\section*{Equilibrium residual strain of an annealed misfit layer}

\subsection*{Statement}

A layer of thickness $h$ on a thick substrate has misfit $f>0$ and relaxes by glide of threading dislocations, which leave misfit dislocations at the interface. Define
\begin{equation}
\varepsilon_*(h)=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,h\cos\lambda}\left[\ln\frac{h}{b}+1\right].
\label{eq:result}
\end{equation}
Under the premises below, the equilibrium residual strain of an initially coherent layer is
\begin{equation}
\varepsilon_{\mathrm{eq}}=\min\left(f,\varepsilon_*\right).
\label{eq:min}
\end{equation}
For $f>\varepsilon_*$, the value $\varepsilon_*$ is the lower limit of the residual strain. Equivalently, $1-\varepsilon_*/f$ is the upper limit of the relaxed fraction.

\subsection*{Conventions and premises}

The $x$ axis lies along the misfit dislocation, $y$ lies in the interface perpendicular to it, and $z$ is normal to the interface. The Burgers vector has magnitude $b$. It makes the angle $\beta$ with the line direction $x$ and the angle $\lambda$ with $y$. The sense of $y$ is chosen so that $\cos\lambda>0$. The symbols $\varepsilon$, $f$ and $\sigma$ denote magnitudes of in-plane elastic strain, misfit and stress, so the formulas hold for a compressed or a stretched layer. The sign of the Burgers vector is the one for which advance of the threading segment relaxes the layer.

\begin{enumerate}
\item Layer and substrate are linear, isotropic elastic media with the same shear modulus $\mu$ and Poisson ratio $\nu$, where $0<\nu<1/2$. The substrate is unstrained, and the layer surface is free of traction.
\item The mean layer strain is equal along $x$ and $y$. Two perpendicular arrays of misfit dislocations, each of spacing $S$, relax it equally. Burgers-vector components that would produce a mean shear or rotation cancel within each array.
\item Annealing permits glide but leaves $h$ and $f$ unchanged. The misfit $f$ is the value at the annealing temperature.
\item The energy per length of a misfit dislocation is the elastic energy of the infinite-body dislocation field between the radii $r_0=b/\exp(1)$ and $h$, with $h>b$. This choice of $r_0$ sets the core contribution.
\item The energy of the layer is the sum of its mean strain energy and the line energies. Other interactions, surface-step energy and configurational entropy are omitted. The line density is treated as continuous.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: misfit stress.}
The free surface gives $\sigma_{zz}=0$, while $\sigma_{xx}=\sigma_{yy}=\sigma$. Hooke's law with Young's modulus $2\mu(1+\nu)$ then reads
\begin{equation}
\varepsilon=\frac{\sigma-\nu\sigma}{2\mu(1+\nu)} .
\end{equation}
Solving for the stress gives
\begin{equation}
\sigma=M\varepsilon,\qquad M=\frac{2\mu(1+\nu)}{1-\nu}.
\label{eq:stress}
\end{equation}

\paragraph{Step 2: driving force on the threading segment.}
Let the glide plane contain $x$ and make the angle $\psi$ with the interface. Its unit normal is
\begin{equation}
\mathbf n=(0,\sin\psi,\cos\psi).
\end{equation}
The misfit stress exerts the traction $(0,\sigma\sin\psi,0)$ on this plane. When the threading segment advances by $\delta x$, it sweeps the area $h\,\delta x/\sin\psi$, because the inclined width of the glide plane within the layer is $h/\sin\psi$. Across this area the two sides slip by the Burgers vector, whose $y$ component is $b\cos\lambda$. The work done by the misfit stress is therefore
\begin{equation}
\delta A=(\sigma\sin\psi)(b\cos\lambda)\frac{h\,\delta x}{\sin\psi}
=\sigma b h\cos\lambda\,\delta x .
\end{equation}
The inclination $\psi$ cancels. Division by $\delta x$ and use of Eq.~\eqref{eq:stress} give the driving force
\begin{equation}
F_{\varepsilon}=M\varepsilon\,b h\cos\lambda
=\frac{2\mu(1+\nu)}{1-\nu}\,b h\,\varepsilon\cos\lambda .
\label{eq:drive}
\end{equation}

\paragraph{Step 3: energy of the screw component.}
The Burgers vector has the component $b_s=b\cos\beta$ along the line and a component of magnitude $b_e=b\sin\beta$ perpendicular to it. At distance $r$ from the line, the screw component produces the shear stress $\mu b_s/(2\pi r)$. Its energy density is the square of this stress divided by $2\mu$. Integration over the annulus gives
\begin{equation}
W_s=\int_{r_0}^{h}\frac{1}{2\mu}
\left(\frac{\mu b_s}{2\pi r}\right)^2 2\pi r\,dr
=\frac{\mu b_s^2}{4\pi}\ln\frac{h}{r_0}.
\label{eq:screw}
\end{equation}

\paragraph{Step 4: energy of the edge component.}
Let $\theta$ be the polar angle measured from the edge component of the Burgers vector. The infinite-body edge field is
\begin{equation}
\sigma_{rr}=\sigma_{\theta\theta}=-\frac{D\sin\theta}{r},\qquad
\sigma_{r\theta}=\frac{D\cos\theta}{r},\qquad
D=\frac{\mu b_e}{2\pi(1-\nu)} .
\end{equation}
In plane strain the energy density is
\begin{equation}
w=\frac{(1-\nu)(\sigma_{rr}^2+\sigma_{\theta\theta}^2)
-2\nu\sigma_{rr}\sigma_{\theta\theta}+2\sigma_{r\theta}^2}{4\mu}.
\end{equation}
Inserting the field gives
\begin{equation}
w=\frac{D^2}{2\mu r^2}\left[(1-2\nu)\sin^2\theta+\cos^2\theta\right].
\end{equation}
The integral of the bracket over a full turn is $2\pi(1-\nu)$. Hence
\begin{equation}
W_e=\frac{D^2}{2\mu}\,2\pi(1-\nu)\int_{r_0}^{h}\frac{dr}{r}
=\frac{\mu b_e^2}{4\pi(1-\nu)}\ln\frac{h}{r_0}.
\label{eq:edge}
\end{equation}

\paragraph{Step 5: line tension.}
The screw field has only antiplane shear components, whereas the edge field has none of these. The product of the stress of one with the strain of the other vanishes, so their energies add. Since $\cos^2\beta+\sin^2\beta=1$,
\begin{equation}
\cos^2\beta+\frac{\sin^2\beta}{1-\nu}
=\frac{1-\nu\cos^2\beta}{1-\nu}.
\end{equation}
Premise 4 gives $\ln(h/r_0)=\ln(h/b)+1$. The energy per length is therefore
\begin{equation}
W=W_s+W_e=\frac{\mu b^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}
\left[\ln\frac{h}{b}+1\right].
\label{eq:line}
\end{equation}
An advance $\delta x$ translates the threading segment without changing its length and adds the length $\delta x$ of misfit dislocation. It costs the energy $W\delta x$. The line tension opposing the advance is thus the force $W$.

\paragraph{Step 6: force balance.}
Mechanical equilibrium requires $F_{\varepsilon}=W$:
\begin{equation}
\frac{2\mu(1+\nu)}{1-\nu}\,b h\,\varepsilon\cos\lambda
=\frac{\mu b^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}
\left[\ln\frac{h}{b}+1\right].
\end{equation}
The common factor $\mu b/(1-\nu)$ cancels. Division by $2(1+\nu)h\cos\lambda$ gives $\varepsilon=\varepsilon_*$, which is Eq.~\eqref{eq:result}.

\paragraph{Step 7: minimum and lower limit.}
Each array supplies the in-plane displacement $b\cos\lambda$ once per distance $S$, so the remaining elastic strain is
\begin{equation}
\varepsilon=f-\frac{b\cos\lambda}{S}.
\label{eq:spacing}
\end{equation}
The mean strain energy density is $(\sigma\varepsilon+\sigma\varepsilon)/2=M\varepsilon^2$. Two arrays contain the total line length $2/S$ per interface area. The energy per area is consequently
\begin{equation}
U(\varepsilon)=Mh\varepsilon^2+
\frac{2W(f-\varepsilon)}{b\cos\lambda}.
\end{equation}
Its derivative is
\begin{equation}
\frac{dU}{d\varepsilon}=2Mh\varepsilon-\frac{2W}{b\cos\lambda}
=2Mh(\varepsilon-\varepsilon_*).
\label{eq:derivative}
\end{equation}
The second derivative $2Mh$ is positive, so $\varepsilon_*$ is the minimum when it lies in the permitted range $0\leq\varepsilon\leq f$. If $f\leq\varepsilon_*$, the energy does not decrease when the first misfit dislocations form, and the minimum is at $\varepsilon=f$. This proves Eq.~\eqref{eq:min}.

For $f>\varepsilon_*$, suppose that glide also meets a resisting force $F_r\geq0$. Advance stops when $F_\varepsilon=W+F_r$. If this condition is reached during relaxation, the arrested strain is
\begin{equation}
\varepsilon=\varepsilon_*+\frac{F_r}{Mbh\cos\lambda}\geq\varepsilon_* .
\end{equation}
If the resistance is too large for this condition to be reached, the layer stays at $f>\varepsilon_*$. In both cases the residual strain is bounded from below by $\varepsilon_*$. \hfill$\square$

\paragraph{Thickness dependence.}
Differentiation of the thickness-dependent factor gives
\begin{equation}
\frac{d}{dh}\left[\frac{\ln(h/b)+1}{h}\right]
=-\frac{\ln(h/b)}{h^2}<0\qquad(h>b).
\end{equation}
At fixed $b$, $\nu$, $\beta$ and $\lambda$, a thicker layer therefore has a smaller limiting strain.

\subsection*{Numerical illustration}

Consider a model Si$_{1-c}$Ge$_c$ layer on Si with $c=0.5$ and $h=50$ nm. The misfit is assumed to be proportional to $c$, with an assumed coefficient of 4 \%, so that $f=2$ \%. The assumed Burgers-vector magnitude is $b=0.39$ nm, and the assumed Poisson ratio of both media is $\nu=0.28$.

The interface is taken as $(001)$, the line direction as $[110]$, the glide plane as $(1\bar11)$ and the Burgers vector as parallel to $[10\bar1]$. This vector lies in the glide plane because $1\cdot1+0\cdot(-1)+(-1)\cdot1=0$. Its scalar products with $[110]$ and with the in-plane perpendicular $[1\bar10]$ are both 1, and each of the three vectors has length $\sqrt2$. Hence $\cos\beta=\cos\lambda=1/2$.

The logarithmic bracket is $\ln(h/b)+1=5.85$. Equation~\eqref{eq:result} becomes
\begin{equation}
\varepsilon_*=\frac{b(1-\nu/4)}{4\pi(1+\nu)h}
\left[\ln\frac{h}{b}+1\right],
\end{equation}
and its value is 0.264 \%. This is smaller than $f$, so Eq.~\eqref{eq:min} selects $\varepsilon_{\mathrm{eq}}=\varepsilon_*$. The relaxed fraction is at most 86.8 \% in this model.

Layers with $c=0.5$, 0.25 and 0.1 are compared by their equilibrium residual strain $\varepsilon_{\mathrm{eq}}$ as a function of thickness, with the misfit coefficient, $b$, $\nu$, $\beta$ and $\lambda$ held at the values above. Each layer keeps its full misfit up to the thickness at which $\varepsilon_*=f$, which is larger for smaller $c$, and then follows the common falling curve $\varepsilon_*(h)$. At the marked thickness of 50 nm, the layer with $c=0.5$ lies on this common curve, well below its misfit.

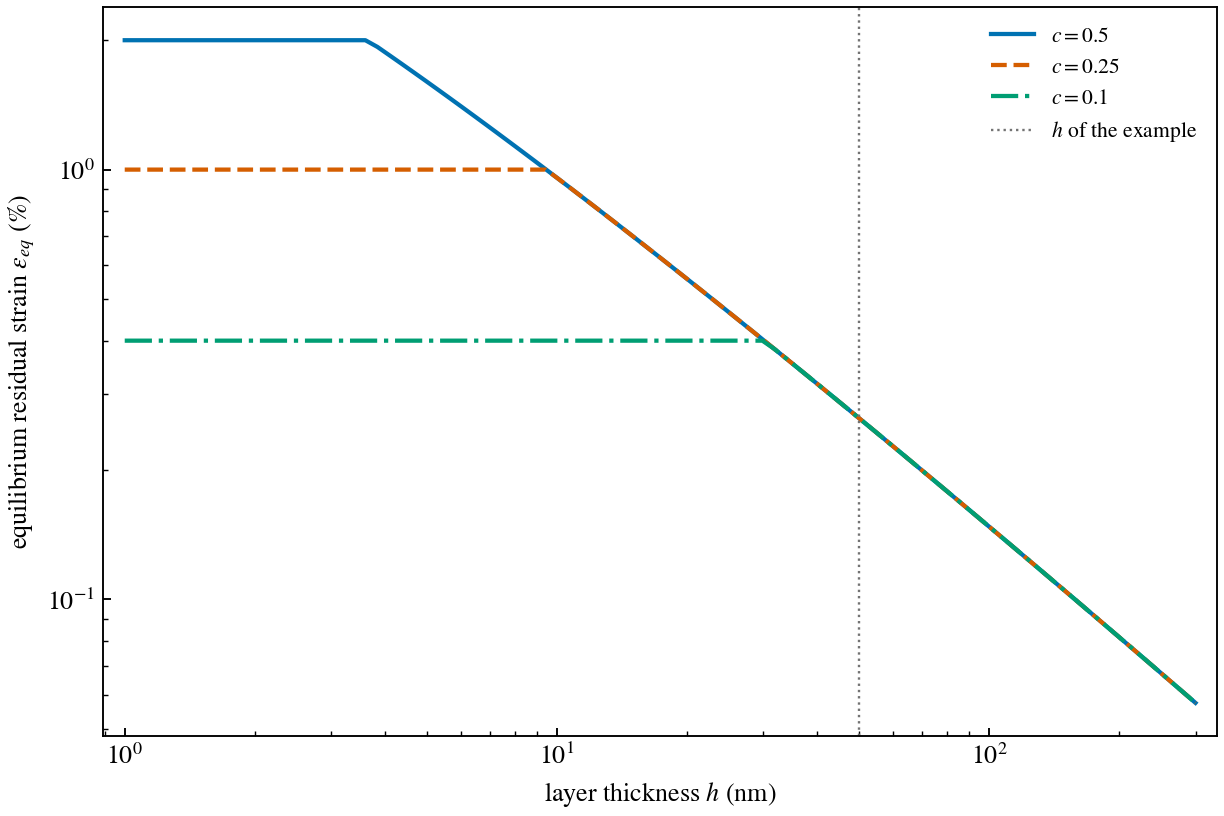

Equation~\eqref{eq:spacing} gives the corresponding dislocation spacing
\begin{equation}
S=\frac{b\cos\lambda}{f-\varepsilon_*},
\end{equation}
which equals 11.2 nm. Since $S<h$, the regions of radius $h$ around neighbouring lines overlap. The numerical strain limit is therefore conditional on premises 4 and 5, which retain the outer radius $h$ and add the line energies without further interaction.